## Straight flow through a sidewall residue

### Where the assumption enters

A magnetic tunnel junction is a pillar of diameter $D$ with a barrier of thickness $t$ between two metal electrodes. Let $RA$ be its resistance-area product in the parallel state, and define

$$\mathrm{TMR}=\frac{R_{AP}-R_P}{R_P}.$$

The intact junction has $R_P=4RA/(\pi D^2)$ and $R_{AP}=(1+\mathrm{TMR}_0)R_P$. After etching, a residue of resistivity $\rho$ and radial thickness $\delta$ covers the sidewall and bridges the barrier. It is an ohmic resistor $R_s$ in parallel with the junction, the same in both magnetic states. With $q=R_P/R_s$ the two measured resistances are

$$R_P'=\frac{R_P}{1+q},\qquad R_{AP}'=\frac{(1+\mathrm{TMR}_0)R_P}{1+(1+\mathrm{TMR}_0)q},$$

and their ratio gives

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+(1+\mathrm{TMR}_0)\,q}.$$

This step needs no knowledge of how the current flows inside the residue. The geometry enters through $R_s$. The simplest choice is a thin shell of length $t$ and cross-section $\pi D\delta$:

$$R_s=\frac{\rho t}{\pi D\delta}\quad\Longrightarrow\quad q=\frac{4\,RA\,\delta}{\rho\,t\,D}.$$

The assumption examined here is the straight flow behind this $R_s$. Current is taken to enter the shell uniformly over its full thickness at one edge of the barrier and to leave it in the same way at the other edge. That would require a metal contact across the end faces of the shell. The residue, however, also covers the sidewalls of the electrodes and touches them along its inner face. The current must turn out of one electrode, spread over the thickness $\delta$, and turn back into the other.

The sign of the error follows from Rayleigh's monotonicity law, by which inserting a perfect conductor cannot raise a resistance. Thin perfectly conducting sheets across the residue at the two barrier edges, joined to the electrodes, would produce straight flow. Without them the resistance is therefore at least as large. Straight flow overstates the shunt and the loss of TMR.

### The field without the assumption

The following premises replace it:

- The electrodes are equipotentials, which requires a resistivity far below $\rho$. If oxidation raises $\rho$ a thousandfold and leaves the electrodes unchanged, the ratio of electrode to residue resistivity falls a thousandfold.
- The barrier exchanges no current with the residue through its side face.
- The outer surface of the residue is insulating.
- The residue is uniform and extends along both electrodes much farther than $\delta$.
- Since $\delta\ll D$, the shell may be unrolled into a flat strip.

Let $z$ run along the pillar axis, with $z=0$ at mid-barrier, and let $x$ run outward from the sidewall, so that the residue fills $0<x<\delta$. In a uniform ohmic medium with steady current, $E_z-iE_x$ is an analytic function of $w=z+ix$. The required function is

$$E_z-iE_x=\frac{C}{\sqrt{\cosh a-\cosh(\pi w/\delta)}},\qquad a=\frac{\pi t}{2\delta},$$

with a real constant $C$. Its properties can be checked in turn:

- **Interior.** Inside the strip, $\cosh(\pi w/\delta)$ is real only at $z=0$, where it equals $\cos(\pi x/\delta)<\cosh a$. The radicand is thus never zero or negative, and its principal root is analytic.
- **Outer surface.** At $x=\delta$ the radicand is $\cosh a+\cosh(\pi z/\delta)>0$. The field is real, so $E_x=0$ and no current leaves.
- **Barrier face.** At $x=0$ and $|z|<t/2$ the radicand is positive, so again $E_x=0$.
- **Electrode faces.** At $x=0$ and $|z|>t/2$ the radicand is negative. The field is imaginary, so $E_z=0$ and each face is an equipotential.

At the barrier edges the field diverges as the inverse square root of the distance, which leaves the dissipated power finite. At large $|z|$ it decays as $e^{-\pi|z|/(2\delta)}$. These conditions fix the solution up to $C$.

The voltage can be found along the outer surface, because far from the barrier that surface reaches the potential of the adjacent electrode. The current can be found across the midplane $z=0$. With $Z=\pi z/\delta$ and $X=\pi x/\delta$,

$$V=\frac{C\delta}{\pi}\,\mathcal A,\qquad \mathcal A=\int_{-\infty}^{\infty}\frac{dZ}{\sqrt{\cosh a+\cosh Z}},$$

$$I=\frac{\pi D}{\rho}\,\frac{C\delta}{\pi}\,\mathcal B,\qquad \mathcal B=\int_0^{\pi}\frac{dX}{\sqrt{\cosh a-\cos X}}.$$

The shunt resistance keeps its earlier form if $t$ is replaced by an effective length:

$$R_s=\frac{\rho\,t_{\rm eff}}{\pi D\delta},\qquad t_{\rm eff}=\delta\,\frac{\mathcal A}{\mathcal B}.$$

### The first correction

For a residue thin compared with the barrier, $a$ is large. In $\mathcal B$ the cosine drops out to leading order and $\cosh a\to e^a/2$, so

$$\mathcal B\to\sqrt2\,\pi\,e^{-a/2}.$$

For $\mathcal A$, use the identity

$$\cosh a+\cosh Z=\tfrac12e^{a}\left(1+e^{Z-a}\right)\left(1+e^{-Z-a}\right).$$

The integrand is even, so twice the integral over $Z>0$ suffices. There the last factor lies between $1$ and $1+e^{-a}$ and tends to 1. Hence

$$\mathcal A\to2\sqrt2\,e^{-a/2}\int_0^\infty\frac{dZ}{\sqrt{1+e^{Z-a}}}.$$

The substitution $v=\sqrt{1+e^{Z-a}}$ gives $dZ=2v\,dv/(v^2-1)$, and therefore

$$\int_0^\infty\frac{dZ}{\sqrt{1+e^{Z-a}}}=\ln\frac{v_0+1}{v_0-1},\qquad v_0=\sqrt{1+e^{-a}}.$$

For large $a$, $v_0-1\to e^{-a}/2$, and the logarithm tends to $a+2\ln2$. The ratio of the two integrals is then $2(a+2\ln2)/\pi$, so that

$$\boxed{\,t_{\rm eff}=t+\lambda\delta,\qquad \lambda=\frac{4\ln2}{\pi}\,}$$

with $\lambda=$ 0.883. The remainder vanishes exponentially as $a$ grows. Each barrier edge adds a length $\lambda\delta/2$, the cost of turning the current between the electrode wall and the full thickness of the residue.

The corrected law is

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+(1+\mathrm{TMR}_0)\,q/\kappa},\qquad \kappa=\frac{t_{\rm eff}}{t}=1+\lambda\frac{\delta}{t},$$

where $q$ still denotes the straight-flow value. The small parameter is $\delta/t$. A residue can be very thin compared with the pillar and still require a large correction.

The table compares the first-order $\kappa$ with the value from the full integrals, $\kappa=(\delta/t)\,\mathcal A/\mathcal B$.

| $\delta/t$ | first-order $\kappa$ | $\kappa$ from the integrals | excess of first order (%) |
|---|---|---|---|
| 1/2 | 1.441 | 1.441 | 0.010 |
| 1 | 1.883 | 1.876 | 0.37 |
| 2 | 2.765 | 2.693 | 2.7 |
| 4 | 4.530 | 4.165 | 8.8 |

### Size for an oxidised residue on a 50 nm pillar

Consider a model pillar with $D=$ 50 nm. Its assumed parameters are:

- barrier thickness $t=$ 1 nm;
- residue thickness after oxidation $\delta=$ 0.8 nm;
- $RA=$ 10 Ω µm²;
- $\mathrm{TMR}_0=$ 150%;
- residue resistivity before oxidation 2 Ω µm.

Oxidation raises the resistivity by a factor of 1000, to $\rho=$ 2 Ω mm. Straight flow then gives $q=$ 0.320, while the first correction gives $\kappa=$ 1.71 and lowers the shunt ratio to $q/\kappa=$ 0.188.

| Treatment of the residue | TMR (%) |
|---|---|
| straight flow | 83.3 |
| first correction, $t+\lambda\delta$ | 102.1 |
| full integrals | 102.1 |

The correction restores 18.8 percentage points of TMR. Going on to the full integrals changes the result by a further 0.048 percentage points. These values belong to the model and change with its assumed parameters.

The curvature of the shell can be compared with this correction. For straight flow, the cross-section of a shell lying outside the pillar is

$$\pi\left[\left(\frac D2+\delta\right)^2-\left(\frac D2\right)^2\right]=\pi D\delta\left(1+\frac{\delta}{D}\right).$$

Curvature thus changes the straight-flow conductance by a factor of 1.016, whereas the turning of the current changes the resistance by the factor $\kappa=$ 1.706.

The solution also shows how much sidewall takes part. The share of the current that passes between residue and electrode farther than $\ell$ from the barrier edge is

$$\frac1{\mathcal B}\int_{a+\pi\ell/\delta}^{\infty}\frac{dZ}{\sqrt{\cosh Z-\cosh a}}.$$

For $\ell=2\delta$ in this model it is 2.74%. The contact is therefore concentrated within a distance $2\delta$ of the barrier edge.

### Why oxidation makes the correction visible

Write $y=(1+\mathrm{TMR}_0)q$. The TMR restored by the correction is

$$\Delta=\mathrm{TMR}_0\left(\frac1{1+y/\kappa}-\frac1{1+y}\right).$$

It vanishes for $y\to0$, where the shunt carries no current, and for $y\to\infty$, where the TMR itself is lost. Setting $d\Delta/dy=0$ gives $1+y=\sqrt\kappa\,(1+y/\kappa)$, hence

$$y=\sqrt\kappa,\qquad \Delta_{\max}=\mathrm{TMR}_0\,\frac{\sqrt\kappa-1}{\sqrt\kappa+1}.$$

Without the rise in resistivity, and with the same geometry, the model has $y=$ 800. The thousandfold rise brings it to $y=$ 0.800, compared with $\sqrt\kappa=$ 1.31 at the maximum. The restored TMR is 94% of $\Delta_{\max}$.

The gap between straight flow and the first correction is widest at a resistivity factor of 612, close to the thousandfold rise, and closes towards both ends. The curves show the TMR in the two treatments and their difference $\Delta$ as oxidation raises the resistivity from 2 Ω µm. Held fixed are $D=$ 50 nm, $t=$ 1 nm, $\delta=$ 0.8 nm, $RA=$ 10 Ω µm² and $\mathrm{TMR}_0=$ 150%.

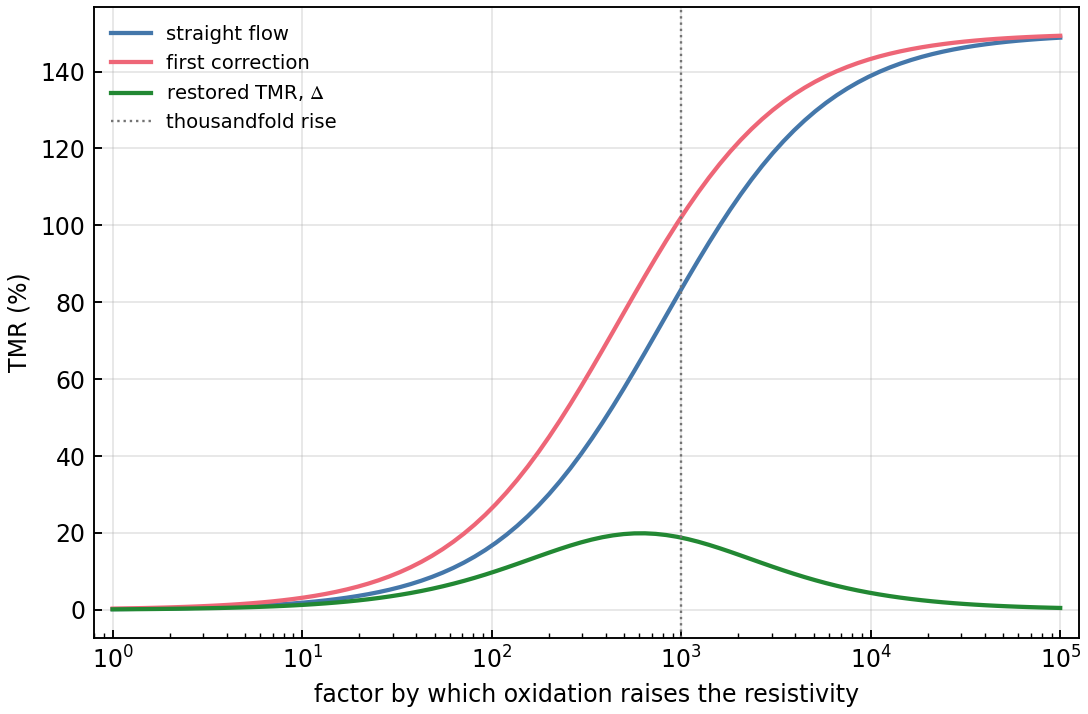

The same factor enters when a resistivity is inferred from a measured TMR. Solving the straight-flow law for the resistivity gives

$$\rho_{\rm app}=\frac{4\,RA\,\delta\,(1+\mathrm{TMR}_0)}{t\,D\,(\mathrm{TMR}_0/\mathrm{TMR}-1)}=\kappa\rho,$$

where the last step inserts the corrected TMR. For the model pillar this apparent resistivity is 3.41 Ω mm instead of 2 Ω mm. Straight flow attributes to the oxidised material a resistance that belongs to the path of the current.